# Ni₃Sn₄ growth under a sinusoidal temperature cycle: growth constant and activation energy from three thicknesses

A Ni₃Sn₄ layer grows between a nickel barrier and a tin solder. Its thickening during an isothermal hold fixes the growth constant at that temperature. Its thickening during sinusoidal cycling about the same temperature then fixes the activation energy. We derive the growth law for the cycle, invert it, and carry the errors of the readings through to both parameters.

## Model and conventions

We treat a model joint with the following premises.

- The layer is planar and has thickness $x$. The solder stays solid, and neither the nickel nor the tin runs out.
- Growth is parabolic, $dx/dt = k/x$. With this convention a constant temperature gives $x^2-x_0^2=2kt$, where $x_0$ is the thickness at $t=0$.
- The temperature is uniform across the joint, and $k$ is a function of the instantaneous temperature with no dependence on stress or thermal history.
- The function $k(T)$ has the Arrhenius form with a constant molar activation energy $Q>0$.

With $R$ the molar gas constant and $k_0=k(T_0)$ the growth constant at a reference temperature $T_0$, the last premise reads

$$
k(T)=k_0\exp\left[\frac{Q}{R}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{1}
$$

The cycle is $T(t)=T_0+a\sin\omega t$, with period $P=2\pi/\omega$. The amplitude $a$ is half the peak-to-peak swing, and $0<a<T_0$. The unknowns are $k_0$ and $Q$.

## The data

The readings below were made for this exercise and rounded like measured values, so the parameters inferred from them belong to the model joint. Three batches start with the same layer thickness. The first is sectioned at once. The second is held at $T_0$ = 400 K. The third is cycled about $T_0$ with $a$ = 20 K and $P$ = 3600 s for $N$ = 2000 cycles. The hold and the cycling both last $t=NP$ = 7.20 × 10⁶ s.

| Batch | Symbol | Thickness (nm) |
|---|---|---|
| Initial | $x_0$ | 810 |
| Held at $T_0$ | $x_h$ | 2020 |
| Cycled about $T_0$ | $x_c$ | 2780 |

Each reading has an independent error of zero mean and standard deviation $\sigma$ = 20 nm. Times and temperatures are taken as free of error in the quoted uncertainties, and the effect of a temperature error is derived separately.

## Growth over whole cycles

Multiplying the growth law by $2x$ gives $d(x^2)/dt=2k$, so

$$
x^2-x_0^2=2\int_0^t k\big(T(t')\big)\,dt'.
$$

Introduce the phase $\theta=\omega t'$ and two dimensionless numbers,

$$
\varepsilon=\frac{a}{T_0},\qquad z=\frac{Qa}{RT_0^2}.
$$

Since $1/T_0-1/T=(a/T_0^2)\sin\theta/(1+\varepsilon\sin\theta)$, the exponent in (1) is $zu$ with $u=\sin\theta/(1+\varepsilon\sin\theta)$. Every period adds the same amount to $x^2$. Writing $\langle\cdot\rangle$ for the average over $\theta$ from $0$ to $2\pi$, we have after $N$ whole cycles

$$
x^2-x_0^2=2k_0\,G\,t,\qquad G(z,\varepsilon)=\left\langle e^{zu}\right\rangle. \tag{2}
$$

The factor $G$ is the ratio of the cycle-averaged growth constant to $k_0$, and it does not contain the frequency. If the run stops partway through cycle $N+1$, both sides of (2) lie between the increments for $N$ and for $N+1$ cycles. Their relative difference is then below $1/N$, so (2) extends to any time that spans many cycles.

### The Bessel law

Split the exponent into a part linear in $\sin\theta$ and a remainder:

$$
zu=z\sin\theta-\frac{z\varepsilon\sin^2\theta}{1+\varepsilon\sin\theta}. \tag{3}
$$

Keep the first term and expand its exponential. Odd powers of $\sin\theta$ average to zero, and $\langle\sin^{2m}\theta\rangle=(2m)!/[4^m(m!)^2]$. Therefore

$$
\left\langle e^{z\sin\theta}\right\rangle=\sum_{m=0}^{\infty}\frac{(z/2)^{2m}}{(m!)^2}=I_0(z),
$$

which is the modified Bessel function of the first kind and order zero. The growth law becomes

$$
x^2-x_0^2\simeq 2\,k(T_0)\,I_0\!\left(\frac{Qa}{RT_0^2}\right)t. \tag{4}
$$

The remainder in (3), with its minus sign, lies between $-z\varepsilon/(1-\varepsilon)$ and $0$ at every phase. Exponentiating and averaging gives

$$
e^{-z\varepsilon/(1-\varepsilon)}\,I_0(z)\le G(z,\varepsilon)\le I_0(z). \tag{5}
$$

Thus (4) holds for whole cycles or many cycles when $a\ll T_0$ and $z\varepsilon=Qa^2/(RT_0^3)\ll1$. The number $z$ itself need not be small. At a given $a$ and $T_0$, the second condition becomes more restrictive as the activation energy rises.

## Inverting the data

Form the increments of squared thickness, $D_h=x_h^2-x_0^2$ = 3.42 × 10⁶ nm² and $D_c=x_c^2-x_0^2$ = 7.07 × 10⁶ nm². The hold obeys $D_h=2k_0t$ and the cycled batch obeys $D_c=2k_0Gt$, so

$$
k_0=\frac{D_h}{2t},\qquad G_{\rm obs}=\frac{D_c}{D_h}. \tag{6}
$$

The data give $k_0$ = 0.238 nm²/s and $G_{\rm obs}$ = 2.065. Both $k_0$ and $t$ cancel from the ratio, which leaves $z$ as its single unknown.

The series for $I_0$ has positive coefficients, so $I_0$ rises monotonically from 1 without bound for $z>0$. The equation $I_0(z_B)=G_{\rm obs}$ therefore has a single positive root whenever $G_{\rm obs}>1$. The subscript $B$ marks values obtained from the Bessel law. Solving numerically gives $z_B$ = 1.856, and

$$
Q_B=\frac{RT_0^2}{a}\,z_B
$$

equals 123.5 kJ/mol.

## How the errors carry through

### Thickness errors

We propagate errors to first order. Collect the reading errors in the vector $\delta\mathbf x=(\delta x_0,\delta x_h,\delta x_c)$. Differentiating the logarithms of (6) gives $\delta\ln k_0=\mathbf p\cdot\delta\mathbf x$ and $\delta\ln G_{\rm obs}=\mathbf g\cdot\delta\mathbf x$, with

$$
\mathbf p=\left(-\frac{2x_0}{D_h},\ \frac{2x_h}{D_h},\ 0\right),\qquad
\mathbf g=\left(\frac{2x_0}{D_h}-\frac{2x_0}{D_c},\ -\frac{2x_h}{D_h},\ \frac{2x_c}{D_c}\right).
$$

The initial thickness enters both increments, so its two contributions to $\mathbf g$ have opposite signs and partly cancel.

Define the sensitivity $S=\partial\ln G/\partial\ln z$ at fixed $\varepsilon$. Because $Q$ is proportional to $z$, an error in the ratio produces $\delta\ln Q=\delta\ln G_{\rm obs}/S$. Independent errors add in quadrature, which gives

$$
\frac{\sigma_{k_0}}{k_0}=\sigma|\mathbf p|,\qquad
\frac{\sigma_Q}{Q}=\frac{\sigma|\mathbf g|}{S}. \tag{7}
$$

In the Bessel law $I_0'=I_1$, so $S_B=z_BI_1(z_B)/I_0(z_B)$ = 1.25. The table lists the relative change caused by raising one reading by $\sigma$.

| Reading raised | Change in $k_0$ (%) | Change in $G_{\rm obs}$ (%) | Change in $Q_B$ (%) |
|---|---|---|---|
| $x_0$ | -0.95 | 0.49 | 0.39 |
| $x_h$ | 2.36 | -2.36 | -1.89 |
| $x_c$ | 0 | 1.57 | 1.26 |
| Quadrature sum | 2.54 | 2.88 | 2.30 |

The Bessel estimate thus has a standard deviation of 2.8 kJ/mol. The held batch is the largest source, with 67 % of the variance of $Q_B$.

At half our amplitude, with the same $k_0$, $Q_B$, $t$ and $\sigma$, equations (4) and (7) give $Q_B$ a larger first-order relative error, 8.1 % in place of 2.3 %.

### Temperature errors

Suppose the hold actually ran at $T_0+\delta T$ while the cycle was centred on $T_0$. By (1), $\ln D_h$ rises by $Q\,\delta T/(RT_0^2)=z\,\delta T/a$ to first order, and $\ln G_{\rm obs}$ falls by the same amount. Suppose also that the actual amplitude was $a+\delta a$. The inversion then returns a $z$ that is larger by the fraction $\delta a/a$, and we convert it to $Q_B$ with the nominal $a$. Together these errors shift the estimate by

$$
\frac{\delta Q_B}{Q_B}=-\frac{I_0(z_B)}{I_1(z_B)}\,\frac{\delta T}{a}+\frac{\delta a}{a}.
$$

A hold offset of 0.31 K, or an amplitude error of 0.46 K, moves $Q_B$ by as much as the standard deviation from the thickness readings.

## Removing the bias of the Bessel law

For these data $\varepsilon$ = 0.050 and $z_B\varepsilon$ = 0.093. By (5), the Bessel law overstates $G$ at a given $z$. Since $I_0$ is increasing, it reaches $G_{\rm obs}$ at too small a $z$, and $Q_B$ is too low.

To find the size of this bias, expand (3) to first order in $\varepsilon$ at fixed $z$:

$$
e^{zu}=e^{z\sin\theta}\left(1-\varepsilon z\sin^2\theta\right)+O(\varepsilon^2).
$$

Differentiating $\langle e^{z\sin\theta}\rangle$ twice with respect to $z$ gives $\langle\sin^2\theta\,e^{z\sin\theta}\rangle=I_0''$, and the modified Bessel equation gives $I_0''=I_0-I_1/z$. Hence

$$
G=I_0(z)-\varepsilon\,\big[zI_0(z)-I_1(z)\big]+O(\varepsilon^2).
$$

Put $z=z_B+\Delta z$ and require $G=G_{\rm obs}=I_0(z_B)$. To first order $I_1\Delta z=\varepsilon(z_BI_0-I_1)$, so

$$
\frac{Q-Q_B}{Q_B}\simeq\varepsilon\left[\frac{I_0(z_B)}{I_1(z_B)}-\frac1{z_B}\right]. \tag{8}
$$

This predicts an upward correction of 4.7 %, or 5.9 kJ/mol.

We can also invert the full average (2). It equals 1 at $z=0$, is convex in $z$ because $\partial^2G/\partial z^2=\langle u^2e^{zu}\rangle>0$, and grows without bound because $u>0$ over half the cycle. It therefore crosses any level above 1 at a single positive $z$. Numerical quadrature and root finding give $z$ = 1.944, which raises the activation energy by 5.8 kJ/mol above $Q_B$, in agreement with (8).

The activation energy $Q$ is varied in the plot, which compares the full average $G$ with the Bessel law $I_0(z)$ at fixed $T_0$ = 400 K and $a$ = 20 K. The Bessel curve lies above the full average, as (5) requires. It therefore reaches $G_{\rm obs}$ = 2.065 already at 123.5 kJ/mol, whereas the full average does so at 129.3 kJ/mol.

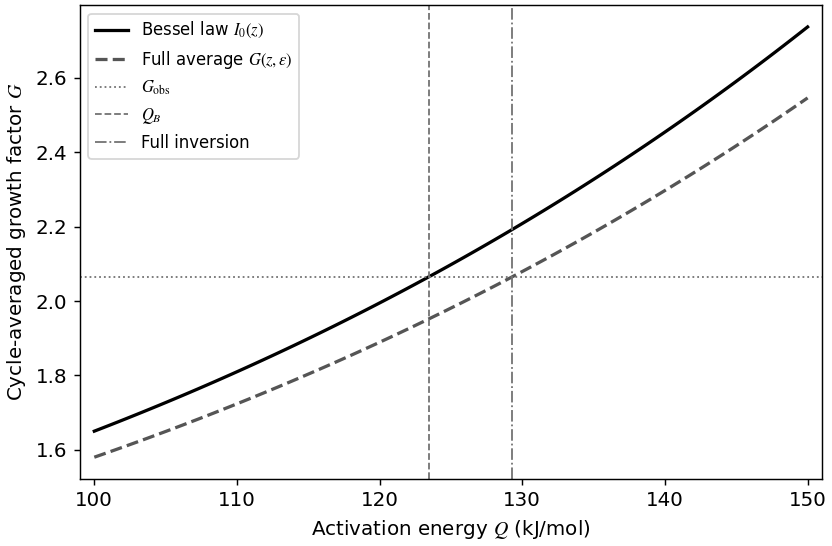

The bias is 2.0 times the standard deviation from the thickness readings, so we adopt the full inversion. Its sensitivity is $S=z\langle ue^{zu}\rangle/G$ = 1.26. The value of $k_0$ comes from the hold and is unaffected by the bias. With the standard deviations from (7), the parameters of the model joint are:

| Parameter | Inferred value |
|---|---|
| $k_0$ at 400 K | (0.238 ± 0.006) nm²/s |
| $Q$ | (129.3 ± 2.9) kJ/mol |

## Using the parameters at another temperature

The two estimates share the readings $x_0$ and $x_h$. The covariance of $\ln k_0$ and $\ln Q$ is $\sigma^2\,\mathbf p\cdot\mathbf g/S$, so their correlation coefficient is

$$
\rho=\frac{\mathbf p\cdot\mathbf g}{|\mathbf p|\,|\mathbf g|},
$$

which equals −0.82. It is negative because an error in either shared reading moves $k_0$ and $Q$ in opposite directions.

Write (1) as $\ln k(T)=\ln k_0+\lambda$, with $\lambda=(Q/R)(1/T_0-1/T)$. Then $\delta\ln k(T)=\delta\ln k_0+\lambda\,\delta\ln Q$, and

$$
\frac{\sigma_{k(T)}}{k(T)}=\sigma\left|\mathbf p+\frac{\lambda}{S}\,\mathbf g\right|. \tag{9}
$$

The square of (9) is a quadratic in $\lambda$, with its minimum at $\lambda^*=-S\,\mathbf p\cdot\mathbf g/|\mathbf g|^2$. The relative error there is $\sigma|\mathbf p|\sqrt{1-\rho^2}$. For our data the minimum lies at 410 K, between $T_0$ and the peak of the cycle, and the growth constant at that temperature is known to 1.4 %.

If (1) is taken to hold with the same $Q$ down to 360 K, the growth constant there is 0.0032 nm²/s, and (9) gives it a relative standard deviation of 12 %.